Dear colleague,

The current from a pit floor covered by a salt film can be worked out with three points in the solution: the mouth, one place inside, and the floor. This small model gives the same current as the continuous transport equations, including the factor by which migration raises it. It also shows which feature of the solution fixes that factor, and which quantity three points do not reproduce.

Take a metal line patterned on aluminium in a chloride solution. Its sides are sealed, and it dissolves from one exposed end, so the pit is a straight channel of depth $L$. Let $x$ run from the mouth at $x=0$ to the floor at $x=L$. The metal leaves as a cation of charge number $z$, and the anion has charge number $z_a<0$. These two ions are the whole solute: hydrolysis, complexes and the other cations of the bath are left out. The liquid is at rest, and both ions obey the dilute-solution law of diffusion and migration. I write $c$ for the cation concentration, $a$ for the anion concentration, $D$ and $D_a$ for their diffusivities, and
\begin{equation}
p=\frac{z}{|z_a|},\qquad a=p\,c .
\end{equation}
The second relation is electroneutrality. The salt film holds the cation concentration at the floor at its saturation value $c_s$. At the mouth the salt concentration is set to zero. The potential $\phi$ enters as $u=F\phi/(RT)$, and fluxes count as positive when they point from the floor to the mouth.

\textbf{Three sites.} Put site 0 at the mouth, site 1 at $x=L/2$ and site 2 at the floor, so that $c_0=0$ and $c_2=c_s$. Link 1 joins sites 0 and 1, and link 2 joins sites 1 and 2. Each has length $L/2$. With $u_j$ the rise of $u$ along link $j$ towards the floor, the link fluxes of cation and anion are defined as
\begin{equation}
J_j=\frac{2D}{L}\left[c_j-c_{j-1}+z\,\bar c_j u_j\right],\qquad
J^a_j=\frac{2D_a}{L}\left[a_j-a_{j-1}-|z_a|\,\bar a_j u_j\right].
\end{equation}
The barred quantities are link averages, $\bar c_j=(c_j+c_{j-1})/2$ and $\bar a_j=p\,\bar c_j$. The first two terms in each bracket are diffusion and the last is migration. A floor at higher potential pushes cations out and pulls anions in, which gives the two signs.

The floor neither consumes nor releases anions, so in the steady state $J^a_2=0$. Site 1 stores none, so $J^a_1=0$ as well. The cation flux is the same on both links, $J_1=J_2=J$. These are four conditions on four unknowns. They become linear when the unknowns are chosen as
\begin{equation}
C=\frac{c_1}{c_s},\qquad w_j=\frac{\bar c_j u_j}{c_s},\qquad j=\frac{JL}{Dc_s}.
\end{equation}
The complete model is then
\begin{equation}
\begin{pmatrix}
1&-|z_a|&0&0\\
-1&0&-|z_a|&0\\
2&2z&0&-1\\
-2&0&2z&-1
\end{pmatrix}
\begin{pmatrix}C\\w_1\\w_2\\j\end{pmatrix}
=\begin{pmatrix}0\\-1\\0\\-2\end{pmatrix}.
\end{equation}

The first two rows give $w_1=C/|z_a|$ and $w_2=(1-C)/|z_a|$. Inserted in the last two rows, they give $j=2(1+p)C$ and $j=2(1+p)(1-C)$. Equating these yields
\begin{equation}
C=\frac12,\qquad w_1=w_2=\frac{1}{2|z_a|},\qquad j=1+p .
\end{equation}
Since no anion flux carries charge, the current density is $i=zFJ$, and therefore
\begin{equation}
iL=zFD\left(1+\frac{z}{|z_a|}\right)c_s .
\end{equation}

The factor can be read off link by link. The anions are at rest because the potential holds them against their own concentration difference. The same potential drives the cations outwards. On each link the diffusive part of the cation flux is proportional to $c_j-c_{j-1}$, and the migration part is $p$ times as large. Diffusion therefore carries the fraction $1/(1+p)$ of the current and migration carries $p/(1+p)$.

The anion diffusivity has dropped out. It multiplies a bracket that is zero, so it has no influence on the steady current.

\textbf{The continuous pit.} For comparison, let the mouth first have a small positive cation concentration $c_m<c_s$. The transport equations are
\begin{equation}
J=D\left(\frac{dc}{dx}+zc\frac{du}{dx}\right),\qquad
0=\frac{da}{dx}-|z_a|a\frac{du}{dx}.
\end{equation}
With $a=pc$ the second equation gives $c\,du/dx=(dc/dx)/|z_a|$. The first then becomes
\begin{equation}
J=D(1+p)\frac{dc}{dx}.
\end{equation}
A constant $J$ requires a linear profile, so
\begin{equation}
J=\frac{D(1+p)(c_s-c_m)}{L},\qquad
u(L)-u(0)=\frac{1}{|z_a|}\ln\frac{c_s}{c_m}.
\end{equation}
As $c_m\to0$ the flux tends to $D(1+p)c_s/L$, which is the three-site result. The concentration at half depth tends to $c_s/2$, which also agrees.

The agreement does not depend on placing the inner site in the middle. Take any number of links with lengths $h_j$ that add up to $L$. The resting anions give $J h_j=D(1+p)(c_j-c_{j-1})$ on each link. Summing over the links, the inner concentrations cancel in pairs:
\begin{equation}
J\sum_j h_j=JL=D(1+p)(c_s-c_0).
\end{equation}
With $c_0=0$ this is the same current for every subdivision of the pit. A single link would already give it. The inner site adds the condition that the flux be continuous, and with it a concentration that can be compared with the linear profile.

\textbf{The potential.} The two descriptions part company here. Dividing $w_j$ by the link averages $\bar c_1/c_s=1/4$ and $\bar c_2/c_s=3/4$ gives
\begin{equation}
u_1=\frac{2}{|z_a|},\qquad u_2=\frac{2}{3|z_a|},\qquad u_1+u_2=\frac{8}{3|z_a|}.
\end{equation}
The three-site drop is finite, while the continuous drop grows without bound as $c_m\to0$. The zero at the mouth is therefore a limit for the current, and a finite voltage in the continuous pit requires a positive $c_m$.

More sites show how the divergence arises. For $N$ equal links the concentrations are $c_j=jc_s/N$, and the total drop is
\begin{equation}
U_N=\frac{1}{|z_a|}\sum_{j=1}^{N}\frac{2}{2j-1}
=\frac{1}{|z_a|}\left[\ln N+2\ln2+\gamma+o(1)\right],
\end{equation}
where $\gamma$ is Euler's constant and $o(1)$ vanishes as $N\to\infty$. The drop grows as the logarithm of the number of links, while the current stays fixed.

The reason is the link average. The cation flux contains the product $\bar c_j u_j$, and the resting anions fix that whole product at $(c_j-c_{j-1})/|z_a|$. Any other positive average would give the same current, provided that both ions use it in the ratio $\bar a_j=p\bar c_j$. The choice of average changes how the product is divided between concentration and potential. For positive, unequal end concentrations the logarithmic average
\begin{equation}
\bar c_j=\frac{c_j-c_{j-1}}{\ln(c_j/c_{j-1})}
\end{equation}
gives $u_j=\ln(c_j/c_{j-1})/|z_a|$, which is the continuous drop. The arithmetic average has the advantage that it stays positive at an empty mouth.

A link rule without a common average loses the result. Suppose that the field is constant within each link and that the transport equation of each ion is integrated separately. For a link of length $h$ and the ratio $r=c_j/c_{j-1}>1$, the resting anions give $u_j=\ln r/|z_a|$. The cation flux becomes
\begin{equation}
J_j=\frac{D}{h}\,p\ln r\,\frac{c_j r^{p}-c_{j-1}}{r^{p}-1}.
\end{equation}
For $r\to1$ its ratio to $D(c_j-c_{j-1})/h$ tends to $1+p$, as it should. For $c_{j-1}\to0$ at fixed $c_j$, however, the flux diverges as $\ln r$. This rule keeps the solution neutral at the sites but not between them, since the anion profile is a growing exponential and the cation profile is a constant plus a decaying one. The factor $1+p$ thus rests on neutrality along the whole path, which the common average builds into each link.

\textbf{Growth.} Let $V_m$ be the molar volume of the metal. Each mole of cations that leaves the floor deepens the pit by $V_m$ per unit area. In the quasi-steady approximation the steady flux is used at each momentary depth, and changes in the amount of salt held in the pit and in the film are neglected. The three sites stay at $0$, $L/2$ and $L$ as the pit deepens. Then
\begin{equation}
\frac{dL}{dt}=V_mJ=\frac{V_mD(1+p)c_s}{L}.
\end{equation}
Multiplying by $L$ and integrating from $L=0$ at $t=0$ gives
\begin{equation}
L^2=2V_mD\left(1+\frac{z}{|z_a|}\right)c_s\,t .
\end{equation}
The film is taken to be present from the start. If it forms at a depth $L_0$ and time $t_0$, the left side becomes $L^2-L_0^2$ and $t$ becomes $t-t_0$.

The neglected cation inventory of the solution can be counted. Both the linear profile and the trapezoidal sum over the three sites give $c_sL/2$ per unit area. The metal removed is $L/V_m$ per unit area. The fraction still in solution is therefore $V_mc_s/2$, independent of depth. This fraction counts cations; it is not an error bound on $L$.

\textbf{Numbers.} The parameters of the model line are assumed: charge numbers $z=$ 3 and $|z_a|=$ 1, a cation diffusivity of 500 $\mu$m$^2$/s, a saturation concentration of 3000 mol/m$^3$, and a metal molar volume of 10 cm$^3$/mol. The dilute-solution law is carried up to this concentration as a premise. The results belong to the model and are not measured properties of aluminium. The temperature is 298 K and the depth is 100 $\mu$m.

The migration factor is $1+p=$ 4. The table sets the three-site solution beside the continuous one. The last row gives the potential difference between half depth and floor, where both descriptions are finite.

\begin{center}
\begin{tabular}{lcc}
Quantity & Three sites & Continuous pit\\
\hline
Cation concentration at $L/2$ (mol/m$^3$) & 1500 & 1500\\
Current density (A/cm$^2$) & 1.74 & 1.74\\
Time to reach this depth (s) & 83.3 & 83.3\\
Drop from $L/2$ to floor (mV) & 17.1 & 17.8
\end{tabular}
\end{center}

The total drop over the three sites is 68.5 mV. A continuous pit has this same total drop when its mouth concentration is $c_m=e^{-8/3}c_s$, or 0.0695 $c_s$. Its current is then 1.62 A/cm$^2$, smaller than the zero-mouth value by the fraction $e^{-8/3}$. Matching the voltage and matching the empty mouth are thus two different comparisons, and the three-site model reproduces the current for the second.

How dilute can the mouth become before three sites misjudge the potential drop? The plot shows the total drop against $c_m/c_s$ for both descriptions, with $c_0=c_m$ in the three-site model, at 298 K and $|z_a|=$ 1. The curves run together while $c_m$ is close to $c_s$ and separate as the mouth is diluted: the continuous drop keeps rising, while the three-site drop levels off towards 68.5 mV.

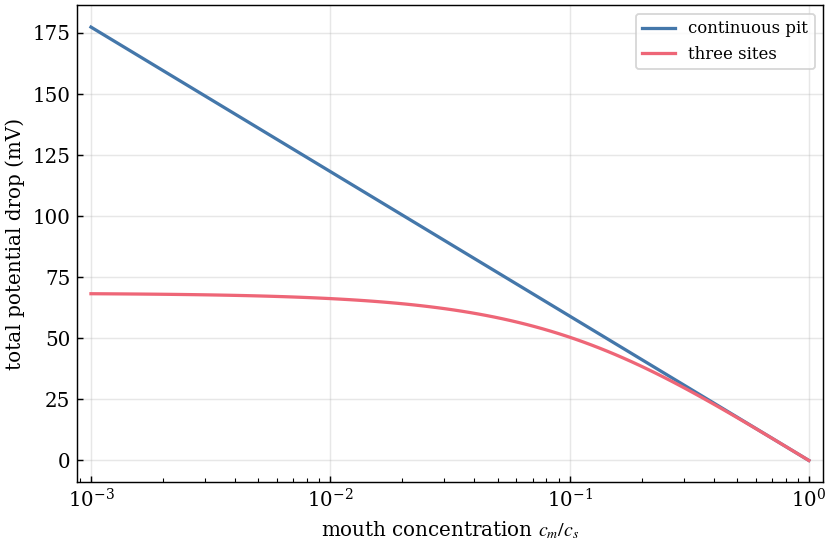

Without the migration term, the same parameters would give a current density of 0.434 A/cm$^2$ at this depth, and the pit would need 333 s to reach it. At equal times the pit with migration is deeper by the factor $\sqrt{1+p}=$ 2. The fraction of dissolved metal still held in the solution is 1.50 \%.

\textbf{Reading your data.} Within these premises, a plot of $i$ against $1/L$ is a straight line through the origin with slope
\begin{equation}
S_1=zFD(1+p)c_s .
\end{equation}
A plot of $L^2$ against $t$ has slope
\begin{equation}
S_2=2V_mD(1+p)c_s .
\end{equation}
Their ratio is
\begin{equation}
\frac{S_1}{S_2}=\frac{zF}{2V_m}.
\end{equation}
It contains neither the diffusivity nor the solubility nor the migration factor. With $V_m$ known, it tests the charge number and the account of dissolved metal. It cannot tell you whether migration has been treated correctly.

For that you need $D$ and $c_s$ from separate measurements, because both slopes contain the one product $D(1+p)c_s$. If $c_s$ is known and the slope $S_1$ is read as pure diffusion, the diffusivity inferred is $(1+p)D$. For the model line this would be 2000 $\mu$m$^2$/s in place of the 500 $\mu$m$^2$/s that was put in.

The current record gives one more check. Eliminating $L$ between the current and growth laws yields
\begin{equation}
i(t)=zF\sqrt{\frac{D(1+p)c_s}{2V_mt}} .
\end{equation}
The charge passed per unit area up to time $t$ is the integral of this expression, $2it$. By Faraday's law it must also equal $zFL/V_m$, and inserting the two laws confirms that it does. You can therefore compare $2it$ with the integrated charge at any moment of a run that starts from zero depth, without knowing a single transport parameter.